# Appendix A. Resistance of a bonded copper lap joint

## A.1 Premises and conventions

Two metal lines, each of width $w$, thickness $t$ and resistivity $\rho$, are embedded in the dielectric surfaces of two wafers that are bonded face to face. The coordinate $x$ runs along the lines, $y$ across them and $z$ normal to the bond plane $z=0$. Line 1 occupies $0<z<t$, arrives from negative $x$ and ends at $x=L$. Line 2 occupies $-t<z<0$, begins at $x=0$ and continues beyond $x=L$. The lines touch over their full width in the overlap $0\le x\le L$.

The derivation rests on five premises.

1. **Steady ohmic conduction.** The current is constant in time and the temperature is uniform and fixed. The resistivity is a scalar, uniform, independent of the current and the same in both lines.
2. **Thin lines.** Each line is described by one potential per cross-section, $V_1(x)$ or $V_2(x)$, and its longitudinal current is spread uniformly over that cross-section.
3. **Uniform ohmic bond.** The bond has zero thickness and carries no current along its own plane. The current density across it equals the local potential difference divided by a constant specific bond resistance $\rho_c>0$, which has the dimension of resistance times area.
4. **Insulating surroundings.** No current enters the dielectric or flows along the dielectric part of the bond plane. In particular, none passes through the free end faces of line 1 at $x=L$ and of line 2 at $x=0$.
5. **Feed at opposite ends.** A current $I>0$ enters the overlap through line 1 at $x=0$ and leaves it through line 2 at $x=L$.

Premise 2 is removed in Section A.7, where its effect on the resistance is bounded.

The line currents $I_1(x)$ and $I_2(x)$ are counted positive in the direction of increasing $x$. The bond current density $j(x)$ is counted positive from line 1 into line 2. A prime denotes $d/dx$. The sheet resistance $R_s$, the resistance $r$ of one line per unit length and the conductance $g$ of the bond per unit length are

$$
R_s=\frac{\rho}{t},\qquad r=\frac{R_s}{w},\qquad g=\frac{w}{\rho_c}. \tag{A1}
$$

The resistance of the joint is defined between the two feed cross-sections:

$$
R=\frac{V_1(0)-V_2(L)}{I}. \tag{A2}
$$

It therefore includes the metal inside the overlap and excludes the leads outside it.

## A.2 Equations of the coupled lines

By premises 1 and 2, a slice of either line of length $dx$ has the resistance $\rho\,dx/(wt)=r\,dx$. The potential falls in the direction of the current, so Ohm's law gives

$$
V_1'=-rI_1,\qquad V_2'=-rI_2. \tag{A3}
$$

Let $U=V_1-V_2$ be the voltage across the bond. By premise 3, $j=U/\rho_c$, and the bond area $w\,dx$ of the slice passes the current $jw\,dx=gU\,dx$. No charge accumulates (premise 1) and none escapes sideways (premise 4). This current is thus lost by line 1 and gained by line 2:

$$
I_1'=-gU,\qquad I_2'=+gU. \tag{A4}
$$

Premises 4 and 5 fix the currents at the ends of the overlap:

$$
I_1(0)=I,\qquad I_2(0)=0,\qquad I_1(L)=0,\qquad I_2(L)=I. \tag{A5}
$$

Adding the two equations (A4) shows that $I_1+I_2$ is constant, and its value at $x=0$ gives

$$
I_1(x)+I_2(x)=I. \tag{A6}
$$

Three of the four conditions (A5) are consequently independent. They determine the solution of the four first-order equations (A3) and (A4) up to a constant added to both potentials, which cancels in (A2).

Because the two lines have the same $r$, the sum and the difference of the potentials obey separate equations. For the sum $S=V_1+V_2$, adding the equations (A3) and using (A6) gives $S'=-rI$. Integration over the overlap yields

$$
S(0)-S(L)=rIL. \tag{A7}
$$

For the difference, subtracting the equations (A3) gives

$$
U'=-r\,(I_1-I_2). \tag{A8}
$$

Differentiating once more and inserting $I_1'-I_2'=-2gU$ from (A4) gives $U''=2rgU$, that is,

$$
U''=\frac{U}{b^2},\qquad b=\frac{1}{\sqrt{2rg}}=\sqrt{\frac{\rho_c}{2R_s}}. \tag{A9}
$$

The length $b$ is called the transfer length. The width cancels from it, since $r$ is proportional to $1/w$ and $g$ to $w$. The factor 2 arises because current crossing the bond lowers $I_1$ and raises $I_2$ by the same amount, and both changes act on $U'$. Inserting (A5) into (A8) gives the boundary conditions

$$
U'(0)=-rI,\qquad U'(L)=+rI. \tag{A10}
$$

## A.3 Bond voltage and current distribution

Introduce a dimensionless coordinate measured from the middle of the overlap, and the dimensionless half-length:

$$
\xi=\frac{x-L/2}{b},\qquad \lambda=\frac{L}{2b}. \tag{A11}
$$

The overlap is then $-\lambda\le\xi\le\lambda$. The general solution of (A9) is $U=A\cosh\xi+B\sinh\xi$, with constants $A$ and $B$, and the conditions (A10) become

$$
-A\sinh\lambda+B\cosh\lambda=-rIb,\qquad A\sinh\lambda+B\cosh\lambda=rIb. \tag{A12}
$$

Their sum gives $B\cosh\lambda=0$, hence $B=0$. Their difference gives $A=rIb/\sinh\lambda$. The bond voltage is therefore

$$
U(x)=rIb\,\frac{\cosh\xi}{\sinh\lambda}. \tag{A13}
$$

It is positive throughout the overlap and symmetric about its middle. At the two ends it takes the same value,

$$
U(0)=U(L)=rIb\coth\lambda. \tag{A14}
$$

Equation (A8) now gives $I_1-I_2=-U'/r=-I\sinh\xi/\sinh\lambda$. Combined with (A6), this yields

$$
I_1=\frac{I}{2}\left(1-\frac{\sinh\xi}{\sinh\lambda}\right),\qquad
I_2=\frac{I}{2}\left(1+\frac{\sinh\xi}{\sinh\lambda}\right). \tag{A15}
$$

These currents satisfy (A5) at $\xi=\pm\lambda$. At the middle of the overlap each line carries $I/2$.

The bond current density follows from $j=U/\rho_c$. By (A1) and (A9), $rb/\rho_c=1/(2wb)$, so that

$$
j(x)=\frac{I}{2wb}\,\frac{\cosh\xi}{\sinh\lambda}
=\bar j\,\frac{\lambda\cosh\xi}{\sinh\lambda},\qquad \bar j=\frac{I}{wL}. \tag{A16}
$$

Here $\bar j$ is the mean current density over the bond area. Since $\cosh\xi$ increases with $|\xi|$, the density is largest at the ends, where it equals $\bar j\,\lambda\coth\lambda$, and smallest in the middle, where it equals $\bar j\,\lambda/\sinh\lambda$.

Consider the two strips of the bond that lie within a distance $d\le L/2$ of either end. By symmetry they pass equal currents, and together they pass the fraction

$$
f(d)=\frac{2w}{I}\int_0^d j\,dx=1-\frac{\sinh(\lambda-d/b)}{\sinh\lambda} \tag{A17}
$$

of the total. For $\lambda\to\infty$ at fixed $d/b$, this fraction tends to $1-e^{-d/b}$. In a long overlap, therefore, half of the current crosses the bond near each end, in a zone whose decay length is $b$.

## A.4 The resistance

The definitions of $S$ and $U$ give $V_1=(S+U)/2$ and $V_2=(S-U)/2$. The voltage between the feed cross-sections is thus

$$
V_1(0)-V_2(L)=\frac{S(0)-S(L)}{2}+\frac{U(0)+U(L)}{2}. \tag{A18}
$$

The first term equals $rIL/2$ by (A7), and the second equals $rIb\coth\lambda$ by (A14). Dividing by $I$ and inserting $r=R_s/w$ gives the result:

$$
\boxed{\,R=\frac{R_sL}{2w}+\frac{R_sb}{w}\coth\frac{L}{2b},\qquad b=\sqrt{\frac{\rho_c}{2R_s}}\,} \tag{A19}
$$

Under premises 1 to 5 it holds for every $L>0$. With $L=2b\lambda$ it takes the compact form

$$
R=rb\,(\lambda+\coth\lambda),\qquad rb=\frac{1}{w}\sqrt{\frac{R_s\rho_c}{2}}. \tag{A20}
$$

The first term of (A19) is the resistance of the two lines connected in parallel over the length $L$, and it is independent of the bond. The second term, called the transfer term below, is the bond voltage at either end divided by $I$. Using $rb=\rho_c/(2wb)$, it can be written as

$$
rb\coth\lambda=\frac{\rho_c}{wL}\,\lambda\coth\lambda. \tag{A21}
$$

Since $\tanh\lambda<\lambda$ for $\lambda>0$, the transfer term exceeds the quotient $\rho_c/(wL)$ of the specific bond resistance and the bond area. It does so by the same factor by which the peak bond current density exceeds the mean.

## A.5 Dissipation and a minimum principle

The power dissipated in the metal is $P_m=\int_0^L r\,(I_1^2+I_2^2)\,dx$, and that dissipated in the bond is $P_b=\int_0^L gU^2\,dx$. From (A15),

$$
I_1^2+I_2^2=\frac{I^2}{2}\left(1+\frac{\sinh^2\xi}{\sinh^2\lambda}\right).
$$

The double-angle formulas give the two integrals that are needed:

$$
\int_{-\lambda}^{\lambda}\sinh^2\xi\,d\xi=\sinh\lambda\cosh\lambda-\lambda,\qquad
\int_{-\lambda}^{\lambda}\cosh^2\xi\,d\xi=\sinh\lambda\cosh\lambda+\lambda.
$$

With $dx=b\,d\xi$, and with $grb^2=1/2$ from (A9), the powers are

$$
P_m=I^2rb\left[\lambda+\frac12\left(\coth\lambda-\frac{\lambda}{\sinh^2\lambda}\right)\right],\qquad
P_b=\frac{I^2rb}{2}\left(\coth\lambda+\frac{\lambda}{\sinh^2\lambda}\right). \tag{A22}
$$

The terms in $1/\sinh^2\lambda$ cancel in the sum. Hence $P_m+P_b=I^2rb\,(\lambda+\coth\lambda)=I^2R$, in agreement with (A20).

The bond power also measures how strongly $R$ depends on $\rho_c$. At fixed $R_s$, $w$ and $L$, the length $b$ is proportional to $\sqrt{\rho_c}$, so $\rho_c\,\partial/\partial\rho_c=(b/2)\,\partial/\partial b$. Applying this operator to (A19), with $\partial\lambda/\partial b=-\lambda/b$, reproduces $P_b/I^2$. Therefore

$$
\frac{\partial\ln R}{\partial\ln\rho_c}=\frac{P_b}{P_m+P_b}, \tag{A23}
$$

which lies between 0 and 1 because both powers are positive. The resistance thus increases strictly with $\rho_c$. It tends to $rL/2$ as $\rho_c\to0$, and by (A21) it grows without bound as $\rho_c\to\infty$. For known $R_s$, $w$ and $L$, each value $R>rL/2$ consequently corresponds to one value of $\rho_c$.

Now let $K(x)$ be a continuous, piecewise smooth trial current in line 1, with $K(0)=I$ and $K(L)=0$. Charge conservation assigns the current $I-K$ to line 2 and the current density $-K'/w$ to the bond. The power belonging to this distribution is

$$
P[K]=\int_0^L\left[rK^2+r\,(I-K)^2+\frac{K'^2}{g}\right]dx. \tag{A24}
$$

Write $K=I_1+\delta$, where $\delta(x)$ vanishes at both ends. By (A8) and (A4), the part of $P[K]$ that is linear in $\delta$ is

$$
2\int_0^L\left[r\,(I_1-I_2)\,\delta+\frac{I_1'\,\delta'}{g}\right]dx
=-2\int_0^L\left(U'\delta+U\delta'\right)dx=-2\,\big[U\delta\big]_0^L=0.
$$

The part independent of $\delta$ is $P_m+P_b$, and the quadratic part is non-negative:

$$
P[K]=I^2R+\int_0^L\left(2r\,\delta^2+\frac{\delta'^2}{g}\right)dx\;\ge\;I^2R. \tag{A25}
$$

The distribution (A15) therefore minimises the dissipation, and every trial current gives an upper bound on $R$.

## A.6 Dependence on the overlap length

**Short overlap.** For $\lambda<\pi$ the Laurent series $\coth\lambda=1/\lambda+\lambda/3-\lambda^3/45+\dots$ converges. Inserting it into (A20) and using $rb/\lambda=\rho_c/(wL)$ and $rb\lambda=rL/2$ gives

$$
R=\frac{\rho_c}{wL}+\frac{2R_sL}{3w}-\frac{R_s^2L^3}{180\,w\rho_c}+\dots \tag{A26}
$$

The coefficient $2/3$ is the sum of $1/2$ from the parallel lines and $1/6$ from the transfer term. The first two terms also follow from (A24) with $K=I(1-x/L)$, which describes a uniform bond current: each line contributes $I^2rL/3$ and the bond contributes $I^2/(gL)$. By (A25), their sum is an upper bound on $R$ at every overlap length.

**Long overlap.** The identity $\coth\lambda=1+2/(e^{2\lambda}-1)$ turns (A20) into

$$
R=\frac{R_sL}{2w}+\frac{1}{w}\sqrt{\frac{R_s\rho_c}{2}}+\frac{2rb}{e^{L/b}-1}. \tag{A27}
$$

The last term decays exponentially with $L/b$. The transfer term thus approaches the constant $rb=\rho_c/(2wb)$, which is the resistance of a bond of area $2wb$ carrying a uniform current density. Enlarging the overlap does not reduce the transfer term below this value.

**Minimum of the joint resistance.** At fixed $r$ and $b$, differentiation of (A19) gives

$$
\frac{dR}{dL}=\frac r2\left(1-\frac{1}{\sinh^2\lambda}\right). \tag{A28}
$$

The derivative is negative for $\sinh\lambda<1$ and positive for $\sinh\lambda>1$. At $\sinh\lambda=1$ one has $\lambda=\ln(1+\sqrt2)$ and $\coth\lambda=\sqrt2$. The minimum of $R$ therefore has the position and value

$$
L_*=2b\ln(1+\sqrt2),\qquad R_*=rb\left[\sqrt2+\ln(1+\sqrt2)\right]. \tag{A29}
$$

**Fixed terminals.** The feed cross-sections in (A2) move apart as $L$ increases. For two terminals at a fixed distance $D>L$ that enclose the overlap, the leads have the combined length $D-L$, and the terminal resistance is $r(D-L)+R$. It differs from the resistance $rD$ of one unbroken line by

$$
\Delta R=R-rL=rb\,(\coth\lambda-\lambda). \tag{A30}
$$

By (A28), $d\Delta R/dL=-(r/2)\coth^2\lambda$, which is negative. Between fixed terminals, a longer overlap thus lowers the resistance at every $L$. The difference $\Delta R$ changes sign at the positive root of $\lambda\tanh\lambda=1$, which is $\lambda_0$ = 1.200. For overlaps longer than $L_0=2\lambda_0b$, the bonded connection has a lower resistance than the unbroken line.

## A.7 Bounds for lines of finite thickness

Premise 2 is now dropped, so that the potential $\phi$ and the current density $\mathbf J=-\nabla\phi/\rho$ may vary in all three directions. Each line is continued outside the overlap by a lead of length $\ell>0$ that ends on an equipotential electrode. If $R_{\rm tot}$ is the resistance between the electrodes, the joint resistance of this three-dimensional problem is defined as $R_{\rm 3D}=R_{\rm tot}-2r\ell$.

Call a current field admissible if it is free of divergence in the metal, has a continuous normal component at the bond, does not cross the insulating surfaces and carries the current $I$ from one electrode to the other. Its dissipation is

$$
Q=\int_{\rm metal}\rho\,|\mathbf J|^2\,dx\,dy\,dz+\int_{\rm bond}\rho_c\,j^2\,dx\,dy. \tag{A31}
$$

For ohmic conductors between equipotential electrodes, Thomson's principle states that the actual field minimises $Q$ among the admissible fields, and that the minimum is $I^2R_{\rm tot}$.

**Lower bound.** Take the actual field, and let $K(x)$ be the current it carries through the cross-section of line 1 in the overlap. Charge conservation gives $\int j\,dy=-K'$. The Cauchy–Schwarz inequality, applied over the cross-section and over the width, gives

$$
\int\rho J_x^2\,dy\,dz\ge\frac{\rho K^2}{wt}=rK^2,\qquad
\int\rho_c\,j^2\,dy\ge\frac{\rho_cK'^2}{w}=\frac{K'^2}{g}. \tag{A32}
$$

In the same way, line 2 contributes at least $r(I-K)^2$ per unit length, and each lead contributes at least $r\ell I^2$ in total. The terms in $J_y^2$ and $J_z^2$ are non-negative. Hence $I^2R_{\rm tot}\ge2r\ell I^2+P[K]$, and (A25) gives $R_{\rm 3D}\ge R$.

**Upper bound.** Take a uniform longitudinal current in the leads. In the overlap, take $J_y=0$ and, for a trial current $K(x)$ as in (A24),

$$
\begin{aligned}
J_x&=\frac{K}{wt}, & J_z&=\frac{K'}{w}\left(1-\frac zt\right) &&\text{in line 1},\\
J_x&=\frac{I-K}{wt}, & J_z&=\frac{K'}{w}\left(1+\frac zt\right) &&\text{in line 2}.
\end{aligned} \tag{A33}
$$

In each line, $\partial J_x/\partial x$ and $\partial J_z/\partial z$ cancel. The component $J_z$ vanishes at $z=\pm t$ and is continuous at the bond, where $j=-J_z=-K'/w$. The end values of $K$ make $J_x$ vanish on the free end faces and match the currents in the leads. The field is therefore admissible.

Its longitudinal component and its bond current together dissipate $2r\ell I^2+P[K]$. Its vertical component adds, per unit length of the overlap and for both lines together,

$$
2w\rho\left(\frac{K'}{w}\right)^2\int_0^t\left(1-\frac zt\right)^2dz=\frac{2\rho t}{3}\,\frac{K'^2}{w}. \tag{A34}
$$

This has the form of the bond term $\rho_cK'^2/w$ in (A24). The dissipation in the overlap is thus $P[K]$ with $\rho_c$ replaced by $\rho_c^+$, and correspondingly $b$ by $b_+$, where

$$
\rho_c^+=\rho_c+\frac{2\rho t}{3},\qquad b_+^2=\frac{\rho_c^+}{2R_s}=b^2+\frac{t^2}{3}. \tag{A35}
$$

By (A25), the minimum of this dissipation over $K$ is $I^2$ times the resistance (A19) evaluated at $\rho_c^+$. Thomson's principle and the lower bound then give

$$
R(\rho_c)\le R_{\rm 3D}\le R(\rho_c^+). \tag{A36}
$$

The logarithmic derivative (A23) is less than 1. Integrating it from $\rho_c$ to $\rho_c^+$ gives $R(\rho_c^+)/R(\rho_c)\le\rho_c^+/\rho_c=1+t^2/(3b^2)$, and so

$$
0\le\frac{R_{\rm 3D}-R}{R}\le\frac{t^2}{3b^2}. \tag{A37}
$$

Under premises 1, 3, 4 and 5, the relative correction to (A19) is thus at most $t^2/(3b^2)$, whatever the width and the overlap length.

## A.8 Numerical illustration

Consider a model of two bonded copper lines with thickness $t$ = 200 nm and overlap $L$ = 20 µm, carrying a current $I$ = 1 mA. The width $w$ = 2 µm, the line resistivity $\rho$ = 2 × 10⁻⁸ Ω m and the specific bond resistance $\rho_c$ = 10⁻⁸ Ω cm² are assumed parameters. The results below are those of this model.

Equations (A1), (A9) and (A11) give $R_s$ = 0.100 Ω per square, $r$ = 0.0500 Ω/µm, $b$ = 2.24 µm and $\lambda$ = 4.47. The mean bond current density is $\bar j$ = 2500 A/cm². The table lists (A15) and (A16) over the first half of the overlap. The second half follows from $I_1(L-x)=I-I_1(x)$ and $j(L-x)=j(x)$.

| $x/L$ | $I_1/I$ | $j/\bar j$ |
|---|---|---|
| 0 | 1 | 4.47 |
| 1/8 | 0.663 | 1.46 |
| 1/4 | 0.553 | 0.483 |
| 3/8 | 0.516 | 0.173 |
| 1/2 | 1/2 | 0.102 |

By (A17), the two end strips of length $b$ pass 63.2 % of the current, while they make up 22.4 % of the bond area.

In (A19), the parallel lines contribute 0.5000 Ω and the transfer term contributes 0.1118 Ω. The resistance of the joint is their sum,

**$R$ = 0.6118 Ω.**

The transfer term is 4.47 times the quotient $\rho_c/(wL)$ = 0.0250 Ω, in accordance with (A21). It exceeds its long-overlap limit $rb$ by 2.9 × 10⁻⁵ Ω, the last term of (A27). The voltage across the joint is 0.612 mV. By (A22), the bond takes 9.16 % of the dissipated power, so the logarithmic sensitivity (A23) of $R$ to $\rho_c$ is 0.0916.

The overlap is longer than $L_*$ = 3.94 µm, at which the joint resistance would have its minimum $R_*$ = 0.257 Ω. It is also longer than $L_0$ = 5.37 µm. Between fixed terminals, the bonded connection accordingly has a resistance 0.388 Ω lower than that of one unbroken line.

The joint resistance (A19), plotted against $L$ at fixed $r$ = 0.0500 Ω/µm and $b$ = 2.24 µm, falls steeply, passes through a shallow minimum at $L_*$ = 3.94 µm and crosses the resistance $rL$ of an unbroken line at $L_0$ = 5.37 µm. It follows the short-overlap form $\rho_c/(wL)+2rL/3$, an upper bound, at small $L$ and approaches the long-overlap form $rL/2+rb$ from above at large $L$.

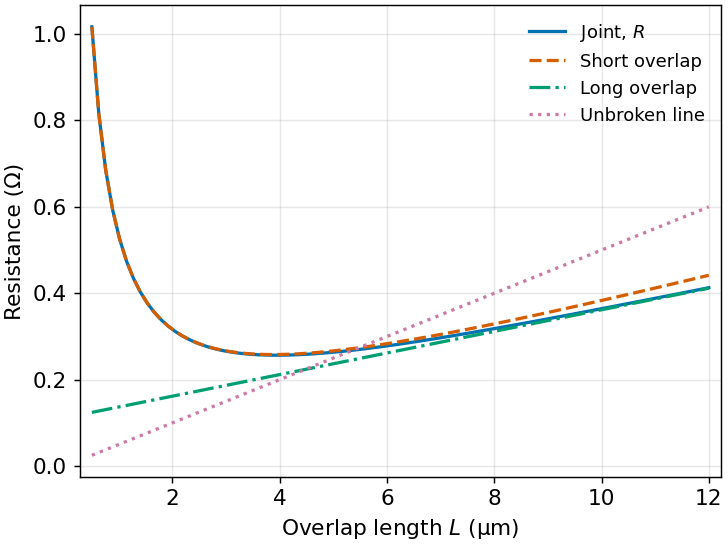

For the finite thickness, the general bound (A37) is $t^2/(3b^2)$ = 0.27 %. The sharper bounds (A36) place the three-dimensional joint resistance between 0.61183 Ω and 0.61198 Ω, at most 0.024 % above the value given by (A19).